# Logarithmic growth of the area cleared by a Gaussian electron beam

An electron beam with a Gaussian profile removes an adsorbed layer fastest on its axis. Once the centre is bare, further removal comes from the flanks of the beam. This text derives the number of atoms removed and the area cleared, and shows that both grow with the logarithm of the dose at large dose. The system is a model of oxygen adsorbed on a tungsten surface.

## 1. Premises and conventions

1. The surface is a plane, unbounded in extent, and carries a uniform initial areal density $N$ of adsorbed oxygen atoms.
2. The beam is stationary, at normal incidence and of a single energy. Its number flux (electrons per area and time) at distance $r$ from the axis is
$$j(r,t)=j_0(t)\,e^{-r^2/(2s^2)} .$$
Here $s$ is the standard deviation along either Cartesian axis of the surface.
3. An adsorbed atom leaves with probability $S\,j\,dt$ in the time $dt$. The desorption cross section $S$ refers to incident primary electrons. It is constant: it depends neither on the coverage nor on the position.
4. Any desorption caused by secondary electrons takes place at the point where the primary electron lands, and is included in $S$.
5. Atoms do not return to the surface, do not diffuse along it, and do not leave by any other route.

The peak fluence is the number of electrons per area delivered on the axis,
$$D=\int j_0(t)\,dt .$$
The dimensionless peak dose is
$$x=SD .$$

The total number of electrons follows by integrating the fluence over the plane:
$$Q=\int_0^\infty D\,e^{-r^2/(2s^2)}\,2\pi r\,dr=2\pi s^2D .$$
At fixed beam width, $Q$, $D$ and $x$ are therefore proportional to one another, and "dose" can stand for any of them.

## 2. Coverage left at one point

Let $n(r,t)$ be the areal density of oxygen still present. Premises 3 and 5 give a first-order rate equation at each point,
$$\frac{\partial n}{\partial t}=-S\,j(r,t)\,n .$$
Dividing by $n$ and integrating over the exposure gives
$$\ln\frac{n(r)}{N}=-S\int j(r,t)\,dt=-x\,e^{-r^2/(2s^2)} .$$
The remaining coverage is thus
$$n(r)=N\exp\!\left[-x\,e^{-r^2/(2s^2)}\right].\tag{1}$$

The time dependence of the current has dropped out. Two exposures with the same $x$ and $s$ leave the same coverage profile, whatever their currents and durations.

## 3. Number of atoms removed

The removed density at radius $r$ is $N-n(r)$. Summing over rings of area $2\pi r\,dr$ gives
$$M=2\pi N\int_0^\infty\left\{1-\exp\!\left[-x\,e^{-r^2/(2s^2)}\right]\right\}r\,dr .$$

Take the local dose as the new variable:
$$u=x\,e^{-r^2/(2s^2)},\qquad du=-\frac{u\,r}{s^2}\,dr,\qquad r\,dr=-s^2\,\frac{du}{u}.$$
The axis $r=0$ corresponds to $u=x$, and $r\to\infty$ corresponds to $u\to0$. Reversing the limits absorbs the minus sign:
$$M=2\pi s^2N\int_0^x\frac{1-e^{-u}}{u}\,du .\tag{2}$$
The integrand tends to 1 as $u\to0$, so the integral converges at its lower limit.

## 4. Evaluating the integral

Call the integral in (2) $G(x)$. Integrate by parts, with $1/u$ as the derivative of $\ln u$:
$$G(x)=\Big[(1-e^{-u})\ln u\Big]_0^x-\int_0^x e^{-u}\ln u\,du .$$
Near $u=0$ the bracket behaves as $u\ln u$, which tends to zero. Hence
$$G(x)=(1-e^{-x})\ln x-\int_0^x e^{-u}\ln u\,du .$$

Write the remaining integral as the one from 0 to $\infty$ minus the one from $x$ to $\infty$:
$$G(x)=(1-e^{-x})\ln x-\int_0^\infty e^{-u}\ln u\,du+\int_x^\infty e^{-u}\ln u\,du .$$

**The full integral.** The gamma function is $\Gamma(z)=\int_0^\infty u^{z-1}e^{-u}du$. Differentiating with respect to $z$ and setting $z=1$ gives
$$\int_0^\infty e^{-u}\ln u\,du=\Gamma'(1)=-\gamma ,$$
where $\gamma$ is Euler's constant, equal to 0.5772 to four figures.

**The tail.** A second integration by parts gives
$$\int_x^\infty e^{-u}\ln u\,du=\Big[-e^{-u}\ln u\Big]_x^\infty+\int_x^\infty\frac{e^{-u}}{u}\,du=e^{-x}\ln x+E_1(x),$$
with the exponential integral defined by
$$E_1(x)=\int_x^\infty\frac{e^{-u}}{u}\,du .$$

On insertion, the terms $-e^{-x}\ln x$ and $+e^{-x}\ln x$ cancel. What remains is
$$G(x)=\ln x+\gamma+E_1(x),$$
and the removed number is
$$\boxed{M=2\pi s^2N\left[\ln(SD)+\gamma+E_1(SD)\right]}\tag{3}$$

## 5. Small and large dose

**Yield per electron.** Differentiating (2) with respect to its upper limit gives $dM/dx=2\pi s^2N(1-e^{-x})/x$. At fixed $s$, the relation $Q=2\pi s^2D$ gives $dx/dQ=S/(2\pi s^2)$. The number of atoms removed per additional electron is therefore
$$\frac{dM}{dQ}=NS\,\frac{1-e^{-x}}{x}.\tag{4}$$
As $x\to0$ the yield tends to $NS$, the value for the fully covered surface. At large $x$ the exponential vanishes and the yield falls as $NS/x$. Integrating a yield that falls inversely with dose produces a logarithm.

**Size of the correction.** In the integral for $E_1(x)$, the factor $1/u$ is smaller than $1/x$ throughout the range $u>x$. Therefore
$$0<E_1(x)<\frac1x\int_x^\infty e^{-u}\,du=\frac{e^{-x}}{x}.$$
The correction vanishes at least as fast as $e^{-x}/x$, and (3) approaches
$$M\to2\pi s^2N\left[\ln(SD)+\gamma\right]\qquad(SD\to\infty).\tag{5}$$

## 6. From removed atoms to cleared area

The profile (1) has no sharp edge, so "cleared area" needs a definition. Two are useful.

**Equivalent area.** This is the area that would release $M$ atoms if it were stripped completely and the rest of the surface were left untouched:
$$A_{\rm eq}=\frac MN=2\pi s^2\left[\ln x+\gamma+E_1(x)\right].$$

**Threshold area.** A point counts as cleared when the remaining fraction $n/N$ is at most a chosen value $f$, with $0<f<1$. Let $L=\ln(1/f)$. By (1), the condition $n/N\le f$ is
$$x\,e^{-r^2/(2s^2)}\ge L .$$
If $x<L$, no point satisfies it and the cleared area is zero. If $x\ge L$, taking the logarithm gives a disc of radius
$$r_f=s\sqrt{2\ln(x/L)} ,\tag{6}$$
with area
$$A_f=\pi r_f^2=2\pi s^2\ln\frac{SD}{L}.\tag{7}$$
Under the premises, this area is logarithmic in dose from the moment the disc first appears.

The two definitions differ by
$$A_{\rm eq}-A_f=2\pi s^2\left[\gamma+\ln L+E_1(x)\right].$$
At large dose the difference tends to a constant. That constant is zero for $L=e^{-\gamma}$, which means a remaining fraction $f=\exp(-e^{-\gamma})$, or 0.570. The contour at this fraction encloses the equivalent area in the large-dose limit.

The step from removed atoms to cleared area is illustrated by plotting $A_{\rm eq}$, its large-dose limit and $A_f$ against the peak dose, in units of $2\pi s^2$ and with the threshold fixed at $f=$ 0.1. On the logarithmic dose axis, $A_{\rm eq}$ bends into the straight line of its limit, while $A_f$ is zero up to $x=L=$ 2.30 and straight from there on. At large dose the two areas rise in parallel, separated by a constant.

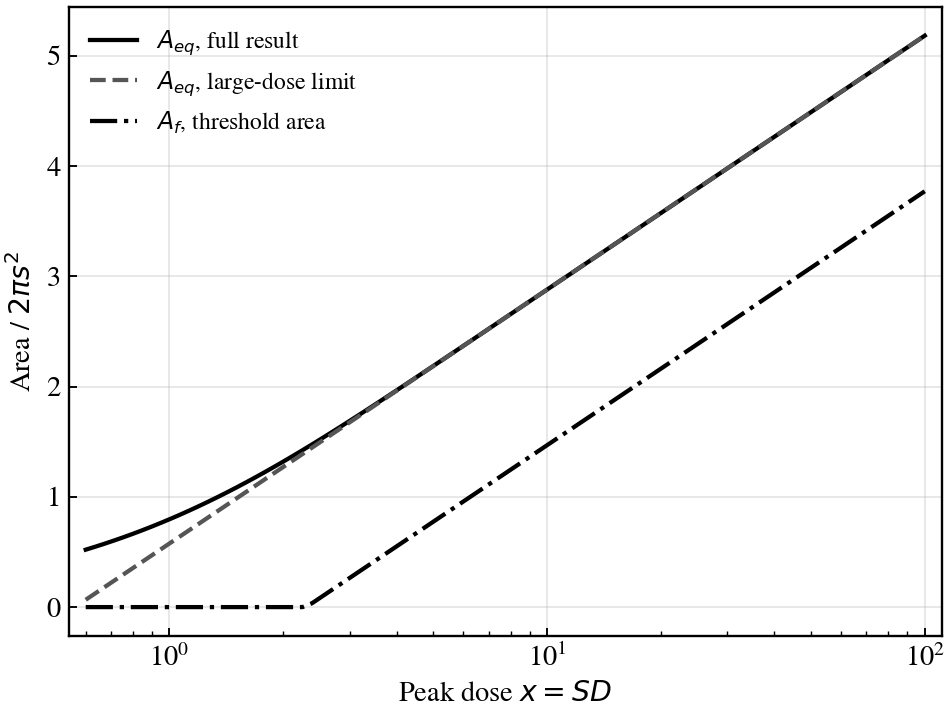

## 7. Consequences for an exposure

**Cost of a larger disc.** Let (7) hold at two peak fluences $D_1$ and $D_2$. Subtracting the two areas and solving for the ratio gives
$$\frac{D_2}{D_1}=\exp\!\left(\frac{\Delta A_f}{2\pi s^2}\right).$$
Each doubling of the dose adds the same area, $2\pi s^2\ln2$. Each further area of $2\pi s^2$ multiplies the required dose by $e$.

**Width of the rim.** Take two remaining fractions $f_1<f_2$, with $L_1=\ln(1/f_1)$ and $L_2=\ln(1/f_2)$, so that $L_1>L_2$. For $x\ge L_1$, equation (6) gives
$$r_{f_2}^2-r_{f_1}^2=2s^2\ln\frac{L_1}{L_2}.$$
The left side is the product of the sum and the difference of the radii. The width of the partly cleared rim is therefore
$$w=r_{f_2}-r_{f_1}=\frac{2s^2\ln(L_1/L_2)}{r_{f_1}+r_{f_2}}.\tag{8}$$
The numerator does not depend on dose, while both radii grow with it. The rim keeps a constant area and becomes narrower as the disc expands.

**Best beam width for a fixed number of electrons.** Let $Q$ be fixed and let $s$ be free. With $a=2\pi s^2$ and $D=Q/a$, equation (7) becomes
$$A_f(a)=a\ln\frac{q}{a},\qquad q=\frac{QS}{L},\qquad 0<a\le q .$$
The derivative is $\ln(q/a)-1$, which vanishes at $a=q/e$. The second derivative, $-1/a$, is negative throughout, so this point is the maximum. The best width and the largest area are
$$s_{\rm opt}=\sqrt{\frac{QS}{2\pi eL}},\qquad A_{\rm max}=\frac{QS}{eL}.\tag{9}$$
In (9) the symbol $e$ is the base of natural logarithms. At this width the peak dose is $x=QS/a=eL$.

A comparison with a uniform beam shows what the Gaussian shape costs. A uniform beam needs the fluence $L/S$ to reach the fraction $f$, so $Q$ electrons can clear the area $QS/L$. The best Gaussian beam clears $1/e$ of that area. The remaining loss comes from excess dose at the centre and insufficient dose in the flanks.

## 8. Numerical illustration: oxygen on tungsten at 200 eV

The beam has an energy of 200 eV, a standard deviation of 0.1 mm and a current of 10⁻⁶ A. The model uses an assumed initial oxygen density $N$ of 10¹⁵ cm⁻² and an assumed desorption cross section $S$ of 10⁻¹⁸ cm². The beam energy enters through $S$ alone, so the assumed cross section is the one assigned to this energy. The results below belong to this model.

A point counts as cleared when the remaining fraction is at most 0.1, which gives $L=$ 2.30. The rim extends from this contour to the one at a remaining fraction of 0.9.

For a constant current $I$ and exposure time $t$, the number of electrons is $Q=It/q_e$, with $q_e$ the elementary charge. The peak dose is then
$$x=\frac{S\,I\,t}{2\pi s^2q_e}.$$
Equations (3), (7) and (8) give the following values.

| Time (s) | Peak dose $x$ | Atoms removed $M$ | $A_{\rm eq}$ (mm²) | $A_f$ (mm²) | Rim width $w$ (mm) |
|---|---|---|---|---|---|
| 500 | 4.97 | 1.37 × 10¹² | 0.137 | 0.0483 | 0.154 |
| 1000 | 9.93 | 1.81 × 10¹² | 0.181 | 0.0919 | 0.131 |
| 2000 | 19.9 | 2.24 × 10¹² | 0.224 | 0.135 | 0.116 |
| 4000 | 39.7 | 2.68 × 10¹² | 0.268 | 0.179 | 0.106 |

The exposure time doubles from row to row. Each doubling adds $2\pi s^2\ln2$, or 0.0436 mm², to the threshold area, although it costs twice as many electrons as the previous doubling.

The yield shows the same behaviour. By (4), the first electrons remove 0.00100 atoms each. At the end of the longest exposure, the yield has fallen to 2.52 × 10⁻⁵ atoms per electron.

Now keep the number of electrons of the 2000 s exposure and adjust the beam width. Equation (9) gives a best standard deviation of 0.178 mm and a cleared area of 0.199 mm². The original beam clears 0.135 mm² with the same electrons. In this model, widening the beam therefore enlarges the cleared area without any additional exposure.